Appendix. Coverage recovery between sweeps and the random-contact limit

Premises and notation

The polished surface is divided into equal sites, each either fresh or reacted. All results rest on four premises.

A1. A fresh site reacts with a constant first-order rate k > 0. The reaction converts the material to a fixed depth d and goes no deeper while the reacted layer stays in place.

A2. A contact is instantaneous. It removes each reacted site that it sweeps with probability f, where 0 < f ≤ 1, independently of the age of the site and of earlier contacts. It leaves fresh sites unchanged.

A3. Removal lowers the site by d and exposes a fresh site.

A4. The times of the contacts are independent of the state of the surface. The mean interval between contacts at a site is τ.

The coverage θ is the probability that a site is reacted, given the times of the contacts it has received. Equivalently, it is the reacted fraction of a large set of sites with the same contact history. Its value immediately before contact n is θₙ, and Tₙ is the interval between contacts n and n + 1. Angle brackets denote an average over contact times. The removal rate R is the mean depth removed by the first n contacts, divided by nτ, in the limit of large n. The reduced interval is x = kτ.

Problem 1. From one contact to the next

Find θₙ₊₁ in terms of θₙ and Tₙ, and express R through the coverage.

Solution. Between contacts A1 gives dθ/dt = k(1 − θ). The fresh fraction therefore decays exponentially:

θ(t) = 1 − [1 − θ(0)] exp(−kt).   (1)

By A2 and A3, contact n removes the mean depth dfθₙ and leaves the coverage (1 − f)θₙ. Taking this as θ(0) in (1) and setting t = Tₙ gives

θₙ₊₁ = 1 − qₙ + (1 − f)qₙθₙ,   qₙ = exp(−kTₙ).   (2)

Here qₙ is the probability that a fresh site stays fresh through the interval. If ⟨θₙ⟩ tends to a limit θ*, its average over the first n contacts tends to the same limit, and

R = dfθ*/τ.   (3)

The rate is thus set by the coverage that the contacts meet on arrival.

Problem 2. Periodic sweeps

Let every interval equal τ. Show that the coverage settles to a cycle that is independent of its starting value, and find the removal rate.

Solution. All qₙ equal q = exp(−kτ). A fixed point of (2) satisfies θ* = 1 − q + (1 − f)qθ*, so

θ* = (1 − q)/[1 − (1 − f)q].   (4)

Subtracting the fixed-point equation from (2) gives

θₙ₊₁ − θ* = (1 − f)q (θₙ − θ*).

Since 0 ≤ (1 − f)q < 1, any initial deviation decays geometrically. In the settled cycle the coverage drops from θ* to (1 − f)θ* at each sweep and recovers along (1). Equation (3) gives the periodic rate

R_per = df(1 − q)/{τ[1 − (1 − f)q]}.   (5)

Problem 3. Material balance and limits

Check (5) against the amount of material that reacts in one period. Then find its limits for fast reaction and for frequent sweeps.

Solution. Just after a sweep the fresh fraction is 1 − (1 − f)θ*, and it then decays as exp(−kt). With θ_av the time average of the coverage over a period, integration gives

1 − θ_av = [1 − (1 − f)θ*](1 − q)/(kτ).

The fixed-point equation can be rearranged to [1 − (1 − f)θ*](1 − q) = fθ*. Hence

dk(1 − θ_av) = dfθ*/τ = R_per,

and the depth converted per unit time equals the depth removed. Because θ rises throughout each interval, θ_av < θ*: a periodic sweep meets the highest coverage of the cycle.

For the limits, write 1 − (1 − f)q = (1 − q) + fq and invert (5):

d/R_per = τ/f + τ/(eˣ − 1).   (6)

As k → ∞ at fixed τ the second term vanishes, and R_per tends to the mechanical limit df/τ. For small x the expansion 1/(eˣ − 1) = 1/x − 1/2 + O(x) gives

d/R_per = 1/k + τ(1/f − 1/2) + O(kτ²).   (7)

As τ → 0 at fixed k and f, R_per therefore tends to the chemical limit dk.

Problem 4. Independent random intervals

Let the intervals be independent and identically distributed, with finite mean τ > 0. Find R. Which distribution gives the largest rate at fixed k, f, d and τ?

Solution. The coverage θₙ is determined by the starting value and by the intervals before Tₙ. It is therefore independent of qₙ, and the average of the product in (2) factorises:

⟨θₙ₊₁⟩ = 1 − Q + (1 − f)Q⟨θₙ⟩,   Q = ⟨exp(−kT)⟩,

where T is any one interval. This is the recursion of Problem 2 with Q in place of q. Since Q < 1, it converges in the same way, and

θ* = (1 − Q)/[1 − (1 − f)Q],   d/R = τ/f + τQ/(1 − Q).   (8)

At fixed τ, the distribution of intervals enters through the single number Q, and R falls as Q rises. The function exp(−kT) is strictly convex in T, so Jensen's inequality gives Q ≥ exp(−kτ), with equality when T is constant. Among all sequences of independent, identically distributed intervals with mean τ, periodic sweeps give the largest rate.

Problem 5. The random-contact limit

Let the contacts form a Poisson process of rate 1/τ. Find R from (8), and confirm it from a rate equation for the mean coverage.

Solution. The intervals of a Poisson process are independent and have the probability density exp(−t/τ)/τ. Integrating over t from 0 to ∞,

Q = ∫ exp(−kt) exp(−t/τ) dt/τ = 1/(1 + kτ).

Then Q/(1 − Q) = 1/(kτ), and (8) becomes

θ* = kτ/(kτ + f),   R_Poi = dkf/(kτ + f).   (9)

The reciprocal of the rate is the series law

1/R_Poi = 1/(dk) + τ/(df).   (10)

No expansion in x or f was made, so under A1–A4 and Poisson timing (10) holds for every k, τ and f. It adds the reciprocals of the chemical and mechanical limits of Problem 3.

For the second derivation, note that a contact falls in a short time δt with probability δt/τ, independently of the past and hence of the present coverage. It lowers θ by fθ. The mean coverage therefore obeys

d⟨θ⟩/dt = k(1 − ⟨θ⟩) − (f/τ)⟨θ⟩.

The solution relaxes at the rate k + f/τ to kτ/(kτ + f), which is θ* of (9). Poisson contacts thus meet the time-averaged coverage, whereas periodic sweeps meet the peak. The removal rate d(f/τ)⟨θ⟩ in the stationary state is again (9).

Equation (10) also describes the life of a single site. The site stays fresh for a mean time 1/k. Contacts that succeed in removing it then arrive as a Poisson process of rate f/τ, so it stays reacted for a mean time τ/f. Each such cycle lowers it by d, and d/R_Poi is the sum of the two times.

Problem 6. The largest gain of periodic over Poisson contacts

Bound the ratio ρ = R_per/R_Poi at equal k, f, d and τ, and find its maximum over x and f.

Solution. Equations (6) and (10) give

ρ = (1/f + 1/x)/[1/f + 1/(eˣ − 1)],

or

ρ − 1 = g(x)/[1/f + 1/(eˣ − 1)],   g(x) = 1/x − 1/(eˣ − 1).   (11)

Since eˣ − 1 > x, g is positive. It can also be written g = 1/2 + 1/x − (1/2)coth(x/2), and tanh(x/2) < x/2 then shows that g < 1/2. The denominator in (11) exceeds 1/f, so

1 < ρ < 1 + f/2.   (12)

The ratio tends to 1 as x → 0, where the denominator diverges, and as x → ∞, where g vanishes.

At fixed x the denominator falls as f rises, so ρ is largest at f = 1. There

ρ = (1 + 1/x)(1 − e⁻ˣ),   dρ/dx = e⁻ˣ(1 + x + x² − eˣ)/x².

The derivative vanishes where (eˣ − 1 − x)/x² = 1. The power series of the left side has positive coefficients and starts at 1/2, so there is one positive root, at which dρ/dx changes from positive to negative. The root is x = 1.793, and the maximum is ρ = 1.298. Periodic sweeps thus exceed the series law by at most 29.8 %.

Problem 7. A hydrated silica layer under colloidal silica particles

In a model of oxide polishing, the reacted state is a hydrated layer on a silica film, and a pad presses colloidal silica particles against it. The assumed parameters are the layer depth d = 0.3 nm, the hydration rate k = 30 s⁻¹, the removal probability f = 0.05, the load per particle F = 10⁻⁶ N and the width w = 20 nm of the track that a particle sweeps. All five are taken to be independent of pressure and speed, and the results below are those of this model.

The loaded particles carry the whole applied pressure P. Their centres form a uniform Poisson field in the plane, which slides in a straight line over the film at speed V. Find R as a function of P and V, and evaluate it at P = 20 kPa and V = 1 m/s.

Solution. Force balance gives the number of loaded particles per unit area, σ = P/F. In a time t a site is swept by the particles whose centres lie in a strip of width w and length Vt. Their number is Poisson distributed with mean σwVt, and the numbers in disjoint time intervals are independent. The contacts are therefore a Poisson process with

1/τ = σwV = wPV/F.   (13)

Inserting (13) in (10) gives

R_Poi = KPV/(1 + PV/Λ),   K = dfw/F,   Λ = kF/(fw).   (14)

For PV ≪ Λ this reduces to Preston's law R = KPV. For PV ≫ Λ it tends to KΛ = dk. The assumed parameters give K = 3.00 × 10⁻¹³ Pa⁻¹ and Λ = 30 kPa·m/s.

At the stated pressure and speed, σ = 2.00 × 10⁶ cm⁻², τ = 2.50 ms and x = 0.0750. The chemical limit is 9 nm/s and the mechanical limit is 6 nm/s. In series they give R_Poi = 3.60 nm/s, at a mean hydrated coverage θ* = 0.600.

Logarithmic differentiation of (9), with τ proportional to 1/(PV), gives

∂ln R_Poi/∂ln(PV) = θ*,   ∂ln R_Poi/∂ln k = 1 − θ*.

The local exponent of the rate is thus 0.600 in PV and 0.400 in k. Periodic contacts with the same τ would give R_per = 3.65 nm/s. The excess of 1.5 % lies within the bound of 2.5 % set by (12).

Problem 8. Sweeps by trains of particles

Keep the model of Problem 7 and its total number of loaded particles, but let the pad carry them in trains of an assumed N = 20 particles. The members of a train follow one track, and their passage over a site is treated as instantaneous. Find the rate for Poisson and for periodic arrival of the trains.

Solution. No hydration occurs during a passage, so a hydrated site survives a train with probability (1 − f)ᴺ. A train therefore acts as a single contact obeying A2, with the removal probability and mean interval

f′ = 1 − (1 − f)ᴺ,   τ′ = Nτ.   (15)

Equations (5) and (9) apply with these replacements. At V = 1 m/s they give f′ = 0.642, τ′ = 50 ms and kτ′ = 1.50. The table lists the removal rates in nm/s at P = 20 kPa.

V (m/s) | single, Poisson | single, periodic | trains, Poisson | trains, periodic
0.25 | 1.29 | 1.31 | 0.869 | 0.961
1 | 3.60 | 3.65 | 2.70 | 3.25
4 | 6.55 | 6.59 | 5.68 | 6.39

At V = 1 m/s periodic trains remove 21 % more than Poisson trains, against 1.5 % for single particles.

When does the timing of the contacts matter? The plot shows the ratio ρ of (11) against the reduced interval for single particles (f = 0.05), trains (f′ = 0.642) and complete removal (f = 1), with vertical lines at the values of kτ and kτ′ for P = 20 kPa and V = 1 m/s. Every curve tends to 1 for very short and very long intervals, so timing matters most when a contact removes much of the layer and the reduced interval is of order one, as it is for these trains.

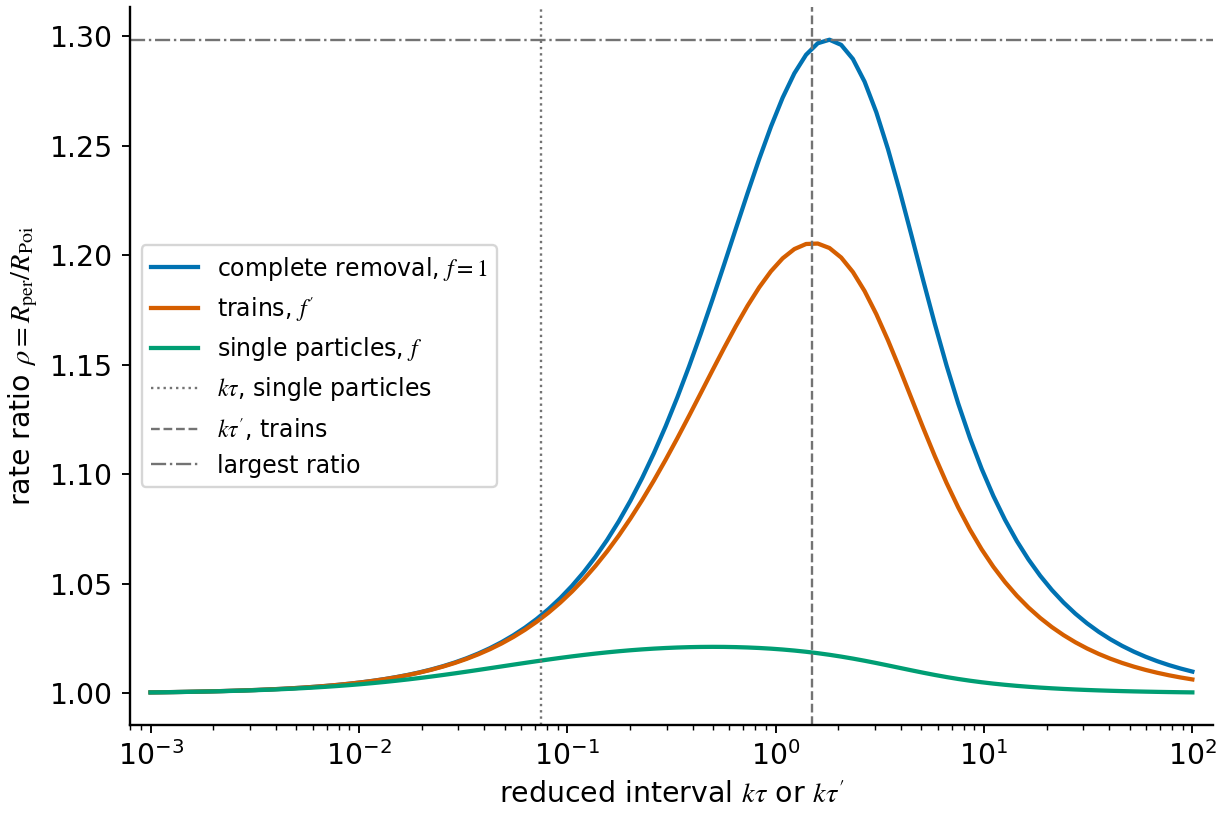

Grouping itself lowers the Poisson rate. The sum f′ = f[1 + (1 − f) + … + (1 − f)ᴺ⁻¹] is less than Nf, because the later members of a train meet a layer that the earlier ones have depleted. For Poisson trains, (10), (13) and (15) give

1/R = 1/(dk) + 1/(K′PV),   K′ = Kf′/(Nf).

The Preston coefficient of the model falls by the factor K′/K = 0.642, to 1.92 × 10⁻¹³ Pa⁻¹. A plot of 1/R against 1/(PV) remains a straight line. Its slope 1/K′ depends on how the particles are grouped, while its intercept gives the same hydration limit, dk = 9 nm/s, as for single particles.